A uniform force $F$ drives an electron with Hamiltonian $vp\,\sigma_z+D\,\sigma_x$ through its gap $2D$. Since $p$ grows linearly in time, the problem is a two-level sweep:

$$i\frac{d}{d\tau}\begin{pmatrix}a\\b\end{pmatrix}=\begin{pmatrix}\tau&\delta\\ \delta&-\tau\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix},\qquad \delta=\frac{D}{\sqrt{\hbar vF}}=0.87.$$

The equation is integrated numerically from the lower band at $\tau=-20$. Two settings remain: where to stop, and which state to project on.

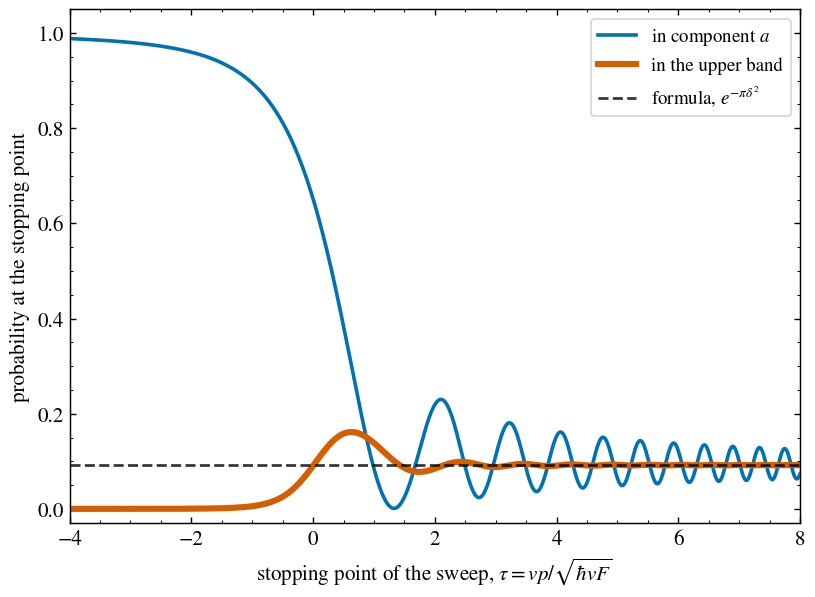

**Before the gap.** The band energies are $\pm w$, with $w=\sqrt{\tau^2+\delta^2}$. At far negative $\tau$ the lower band is almost pure $a$, so blue starts near one and orange near zero.

**After the gap.** Both bands are occupied, with amplitudes $c_\pm$ whose relative phase turns at the rate $2w$. Component $a$ is mostly upper band, with a lower-band admixture of about $\delta/2\tau$. Squaring the sum leaves an interference term, so blue swings about the dashed level $P$ by

$$\pm\frac{\delta}{\tau}\sqrt{P(1-P)}.$$

Read $P$ off the axis and try this on the last blue ripples: at $\tau=8$ it gives about $\pm0.03$. Their spacing should be $\pi/w$, which explains the crowding to the right.

**Why orange settles sooner.** Projecting on the instantaneous upper band removes that interference. What remains is real transfer between the bands, driven by the rotation of the band states. This coupling is about $\delta/2\tau^2$; divided by the frequency $2\tau$, it changes the amplitude by $\delta/4\tau^3$, and the probability by up to

$$\frac{\delta}{2\tau^3}\sqrt{P(1-P)}.$$

**Choosing the settings.** At late times the blue ripple is thus larger than the orange one by a factor $2\tau^2$. To keep the ripple below 0.003, the band projection may stop near $\tau=3.5$, where blue is still swinging widely. Projection on $a$ would need $\tau\approx84$, far beyond the right edge and, in a real crystal, perhaps beyond the range where the bands are linear. Both projections approach the same limit, $e^{-\pi\delta^2}$, because the band states themselves become pure components.